# Why do I₀ and K₀ set the radical profile over a wafer and its ring?

**Question.** I model O atoms in a thin gap above a photoresist-covered wafer of radius $R$, surrounded by a wide alumina ring. The source is uniform, and the two surfaces consume atoms at different rates. My notes give

$$n(r)=\begin{cases}n_1+A\,I_0(r/L_1), & r<R,\\ n_2+B\,K_0(r/L_2), & r>R,\end{cases}$$

$$A=\frac{n_2-n_1}{I_0(a)+\dfrac{L_2}{L_1}\,\dfrac{I_1(a)K_0(b)}{K_1(b)}},\qquad a=\frac{R}{L_1},\quad b=\frac{R}{L_2}.$$

Here $n_i$ and $L_i$ are the far density and loss length of each region. Where does $A$ come from, what is $B$, and can the result be confirmed without matching two solutions at the edge?

---

**Answer.** The companion constant is

$$B=-A\,\frac{L_2}{L_1}\,\frac{I_1(a)}{K_1(b)} .$$

Both constants follow by matching at the edge. They also follow from an integral equation in which no edge condition is imposed.

## The common starting point

Let the gap have height $H$, a reflecting top plate, a diffusion coefficient $D$ and a source $G$ per volume and time. Region 1 is the wafer and region 2 is the ring, which extends to infinity in the model. The net flux into surface $i$ is $k_i n$.

For a loss probability $\gamma_i$ and mean speed $\bar v$, diffusion theory gives the one-way flux towards the surface as $n\bar v/4+\Gamma/2$, where $\Gamma$ is the net flux. Setting $\Gamma=\gamma_i(n\bar v/4+\Gamma/2)$ gives

$$k_i=\frac{\gamma_i\bar v}{2(2-\gamma_i)} .$$

In a thin gap, take $n$ as uniform over the height. The steady balance over a column of height $H$ is then $DH\nabla^2n-k_in+GH=0$, or

$$\frac1r\frac{d}{dr}\!\left(r\frac{dn}{dr}\right)-\frac{n}{L_i^2}=-\frac GD,\qquad L_i^2=\frac{DH}{k_i},\qquad n_i=\frac{GH}{k_i}=\frac{GL_i^2}{D}. \tag{1}$$

## Derivation 1: solve each region and match

In region $i$, put $n=n_i+u$. Equation (1) becomes

$$u''+\frac{u'}r-\frac{u}{L_i^2}=0,$$

whose general solution is a combination of $I_0(r/L_i)$ and $K_0(r/L_i)$. Over the wafer, $K_0$ is excluded because it diverges at $r=0$. Over the ring, $I_0$ is excluded because it diverges as $r\to\infty$. This leaves the two stated forms.

At $r=R$ the density is continuous, since a jump would require an infinite diffusive flux. The flux $-D\,dn/dr$ is continuous too, since no atoms are created or lost on the edge line. With $I_0'=I_1$ and $K_0'=-K_1$, these conditions read

$$n_1+A I_0(a)=n_2+B K_0(b),\qquad \frac{A}{L_1}I_1(a)=-\frac{B}{L_2}K_1(b).$$

The second gives the stated $B$. Inserting it in the first gives

$$A\left[I_0(a)+\frac{L_2}{L_1}\frac{I_1(a)K_0(b)}{K_1(b)}\right]=n_2-n_1,$$

which is the stated $A$.

## Derivation 2: treat the wafer as a disturbance of an endless ring

**The integral equation.** Suppose first that ring material covers the whole plane. The density is then $n_2$ everywhere. The wafer changes the loss coefficient inside $r<R$ by

$$s=\frac1{L_1^2}-\frac1{L_2^2},$$

so (1) can be written as one equation for the whole plane:

$$\frac1r(rn')'-\frac n{L_2^2}=-\frac GD+s\,n\,\Theta(R-r),$$

where $\Theta$ is the unit step. The bounded response to a ring-shaped unit source at $r'$ is

$$g(r,r')=I_0(r_</L_2)\,K_0(r_>/L_2),$$

with $r_<$ and $r_>$ the smaller and larger of $r,r'$. Its normalisation follows from the Wronskian $I_0(x)K_1(x)+I_1(x)K_0(x)=1/x$, which makes the slope of $g$ drop by $1/r'$ at $r=r'$. Hence

$$n(r)=n_2-s\int_0^R r'g(r,r')\,n(r')\,dr'. \tag{2}$$

**The integral needed.** Let $p(r)=I_0(r/\ell)$, and let $y$ be $I_0(r/L_2)$ or $K_0(r/L_2)$. Their differential equations give

$$\frac{d}{dr}\big[r(yp'-py')\big]=\left(\frac1{\ell^2}-\frac1{L_2^2}\right)r\,y\,p .$$

Integrate from 0 to $r$ with $y=I_0$ and multiply by $K_0(r/L_2)$. Integrate from $r$ to $R$ with $y=K_0$ and multiply by $I_0(r/L_2)$. In the sum, the terms evaluated at $r$ combine through the Wronskian to $-p(r)$. For $r<R$,

$$\left(\frac1{\ell^2}-\frac1{L_2^2}\right)\int_0^R r'g\,p\,dr'=W_\ell\,I_0(r/L_2)-I_0(r/\ell),$$

$$W_\ell=bK_1(b)\,I_0(R/\ell)+\frac R\ell K_0(b)\,I_1(R/\ell).$$

The limit $\ell\to\infty$ covers a constant, $p=1$:

$$\int_0^R r'g\,dr'=L_2^2\,[1-bK_1(b)I_0(r/L_2)].$$

**Inside the wafer.** Insert $n=n_1+AI_0(r/L_1)$ in (2). From (1), $sL_2^2n_1=n_2-n_1$, so the right-hand side becomes

$$n_2-(n_2-n_1)\,[1-bK_1(b)I_0(r/L_2)]-A\,[W_{L_1}I_0(r/L_2)-I_0(r/L_1)].$$

The constant terms give $n_1$, and the $I_0(r/L_1)$ term reproduces itself. Equation (2) therefore holds if the coefficient of $I_0(r/L_2)$ vanishes:

$$A=\frac{(n_2-n_1)\,bK_1(b)}{W_{L_1}} .$$

Since $R/L_1=bL_2/L_1$, division by $bK_1(b)$ gives the stated $A$. If $L_1=L_2$, then $s=0$, $n_1=n_2$ and $A=0$.

**Over the ring.** For $r>R$, $g=I_0(r'/L_2)K_0(r/L_2)$, so (2) has the form $n_2+BK_0(r/L_2)$. The same identity with $y=I_0$, integrated from 0 to $R$, gives

$$B=-(n_2-n_1)\,bI_1(b)-A\,b\left[\frac{L_2}{L_1}I_0(b)I_1(a)-I_0(a)I_1(b)\right].$$

Replace $n_2-n_1$ by $A$ times the denominator of $A$. The terms in $I_0(a)$ cancel, leaving

$$B=-A\frac{L_2}{L_1}\frac{I_1(a)}{K_1(b)}\;b\,[I_1(b)K_0(b)+I_0(b)K_1(b)],$$

and the Wronskian reduces the last factor, including $b$, to 1.

**No other solution.** Let $\varphi$ be the difference of two bounded solutions of (2), extended over the ring by (2). It obeys the whole-plane equation without $G$ and decays as $K_0(r/L_2)$. Multiplying by $r\varphi$ and integrating by parts gives

$$\int_0^\infty r\varphi'^2dr+\frac1{L_1^2}\int_0^R r\varphi^2dr+\frac1{L_2^2}\int_R^\infty r\varphi^2dr=0 .$$

Every term is non-negative, so $\varphi=0$.

## Numbers for a model reactor

Take $R=$ 150 mm, $H=$ 10 mm and a gas temperature of 400 K. The following are assumed: $D=$ 1000 cm²/s, $G=$ 10¹⁶ cm⁻³ s⁻¹, and loss probabilities of 0.005 on the resist and 0.001 on the alumina. With $\bar v=\sqrt{8k_BT/\pi m}$ and $m=$ 15.999 amu:

| Quantity | Wafer | Ring |
|---|---:|---:|
| $L_i$ (mm) | 33.1 | 74.1 |
| $n_i$ (cm⁻³) | 1.10 × 10¹⁴ | 5.50 × 10¹⁴ |

The density is 1.19 × 10¹⁴ cm⁻³ at the wafer centre and 2.78 × 10¹⁴ cm⁻³ at its edge, a ratio of 2.34. At $r=2R$ it is 5.24 × 10¹⁴ cm⁻³. Because $n_2>n_1$ here, $A>0$ and $B<0$: the density rises outward in both regions. The flux into the resist, $k_1n$, has the same edge-to-centre ratio as the density.

The radius $r$ runs from the wafer centre out to 450 mm in the plot of $n(r)$, with $R=$ 150 mm, $H=$ 10 mm, loss probabilities of 0.005 and 0.001, and the other model values above held fixed. The density starts slightly above $n_1$, rises most steeply at the wafer edge, and approaches $n_2$ far out over the ring. The two Bessel-function pieces join at $r=R$ without a jump or a kink.

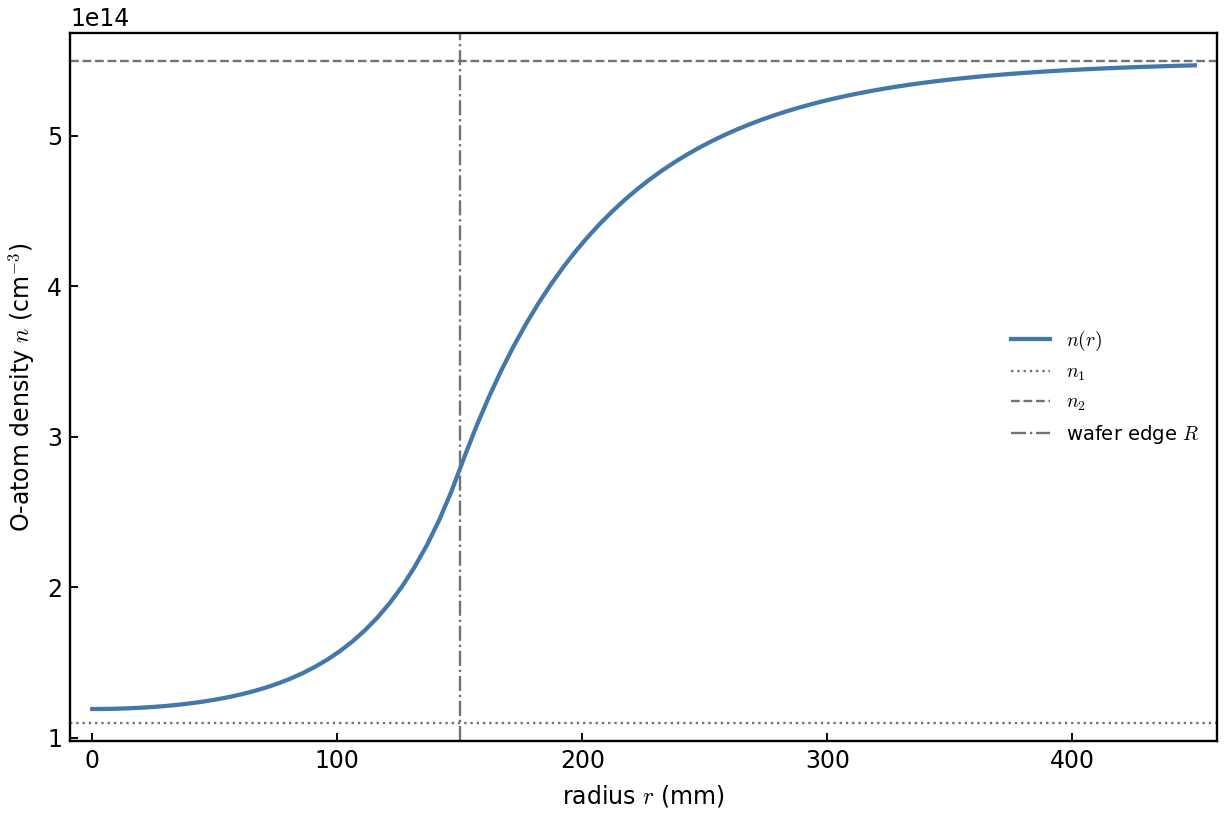

The thin-gap premise can be checked far from the edge. There the vertical flux towards the surface at height $z$ is $G(H-z)$, so the density at the top exceeds that at the bottom by $GH^2/2D$. Relative to the bottom density $GH/k_i$, this is $k_iH/2D$, or 4.56 % over the wafer in this model.

## What each route assumes

**Both routes** assume:

- a steady state with axial symmetry, and transport by diffusion alone;
- density uniform over the gap height, with the same $H$ and $D$ in both regions;
- a reflecting top plate, no loss in the gas, and surface loss proportional to density;
- a ring that extends to infinity, with bounded density.

**Derivation 1** also imposes continuity of density and flux at $r=R$. It never uses the link $n_1/L_1^2=n_2/L_2^2$. Its formulas for $A$ and $B$ therefore also hold if the source has different constant values $G_1$ and $G_2$ over the two regions, with $n_i=G_iL_i^2/D$.

**Derivation 2** assumes that one diffusion equation holds across the edge, with the surface change entering as a finite step in the loss coefficient. Continuity of density and flux is then contained in (2). As written, it needs the same $G$ in both regions, because it uses $sL_2^2n_1=n_2-n_1$.